Octamethylcyclotetrasiloxane is a liquid whose molecules are rings of silicon and oxygen carrying methyl groups. The Lorentz-Lorenz relation gives its refractive index $n$ from the number of molecules per volume, $N$, and the polarizability volume of one molecule, $\alpha'$. With $x=4\pi N\alpha'/3$, it reads $n^2=(1+2x)/(1-x)$. Three shorter formulas approximate it, and the figure shows what each one costs as the density changes. Here $\alpha'$ is held fixed at the value that gives the liquid its index of 1.396 in yellow light.

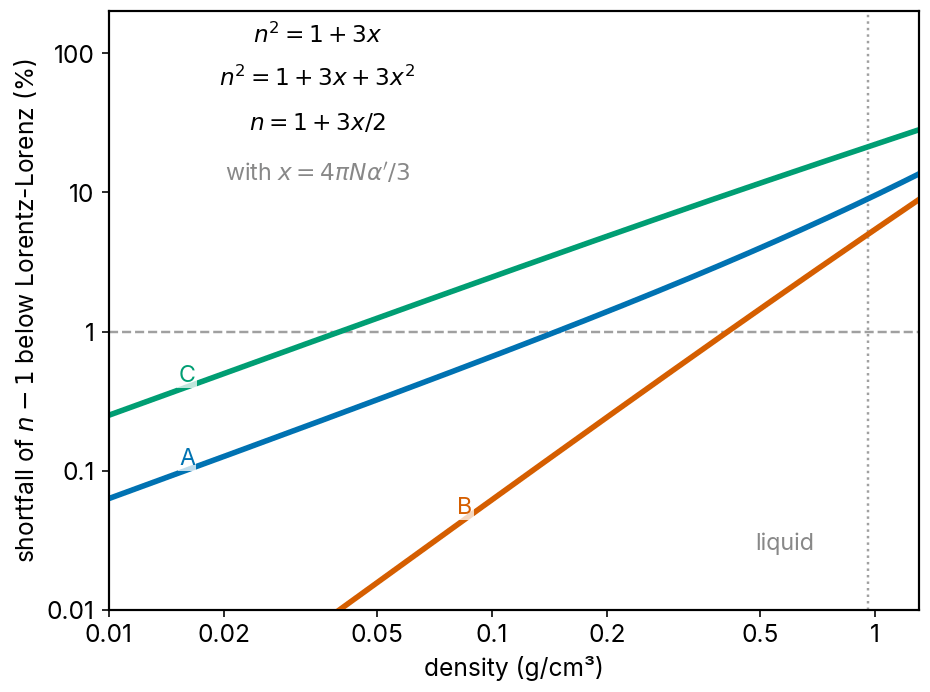

**What is drawn.** The horizontal axis is density, from 0.01 to 1.3 g/cm³. The vertical axis is the percentage by which $n-1$ falls below the Lorentz-Lorenz result, from 0.01 to about 200. Both axes are logarithmic, so a power law appears as a straight line, with the power as its slope.

Three curves rise from left to right and never cross. The teal curve C is highest throughout. It starts at about 0.25 % on the left edge and flattens slightly towards the right. The blue curve A starts at about 0.06 %, runs almost parallel to C at first, then bends upward. The orange curve B is lowest and much steeper. It enters through the bottom edge at 0.04 g/cm³ and closes in on A towards the right.

A dashed grey horizontal line marks a shortfall of 1 %. A dotted grey vertical line near the right edge, labelled "liquid", marks the liquid's density, 0.956 g/cm³. C meets it at about 21 %, B at about 5 %, and A just below the 10 % tick.

The three formulas are stacked at the upper left in black, without letters. From top to bottom they are $n^2=1+3x$, $n^2=1+3x+3x^2$ and $n=1+3x/2$.

**Which formula is which.** The slopes identify B. Over the tenfold rise in density from 0.04 to 0.4 g/cm³, its shortfall grows nearly a hundredfold, so the error goes as $x^2$. That fits the formula that keeps the $x^2$ term in $n^2$.

A and C both start with slope one, so their heights must decide. For small $x$, Lorentz-Lorenz gives

$$n-1\approx \tfrac32x+\tfrac38x^2 .$$

The formula $n=1+3x/2$ drops the last term, a relative shortfall of $x/4$. Expanding the root of $n^2=1+3x$ gives $\tfrac32x-\tfrac98x^2$ instead, which is too low by $\tfrac32x^2$, a relative shortfall of $x$. The second error is four times the first, and at the left edge C does lie about four times as high as A. So C is $n^2=1+3x$, and A is the straight line in $x$.

The simplest formula therefore beats the one with the square root. Setting $n^2=1+3x$ ignores the extra field that the molecules produce at one another, which makes $n$ too small. Replacing the root by its first-order expansion makes $n$ larger, and this cancels three quarters of the leading error.

**Where each is good enough.** The crossings with the dashed line give the ranges for an error of at most 1 % in $n-1$:

| Formula | Usable up to about | Share of liquid density |
|---|---:|---:|
| $n^2=1+3x$ | 0.04 g/cm³ | 4 % |
| $n=1+3x/2$ | 0.15 g/cm³ | 15 % |
| $n^2=1+3x+3x^2$ | 0.41 g/cm³ | 43 % |

None of them reaches the liquid at this tolerance, so there the full relation is needed. These are errors relative to Lorentz-Lorenz, which itself assigns every molecule the same average surroundings.

For a tolerance of 0.1 %, follow A and B down one decade from the dashed line. A's range shrinks almost tenfold, but B's only by about $\sqrt{10}\approx3$. The density where B arrives is the new limit for the best of the three short formulas.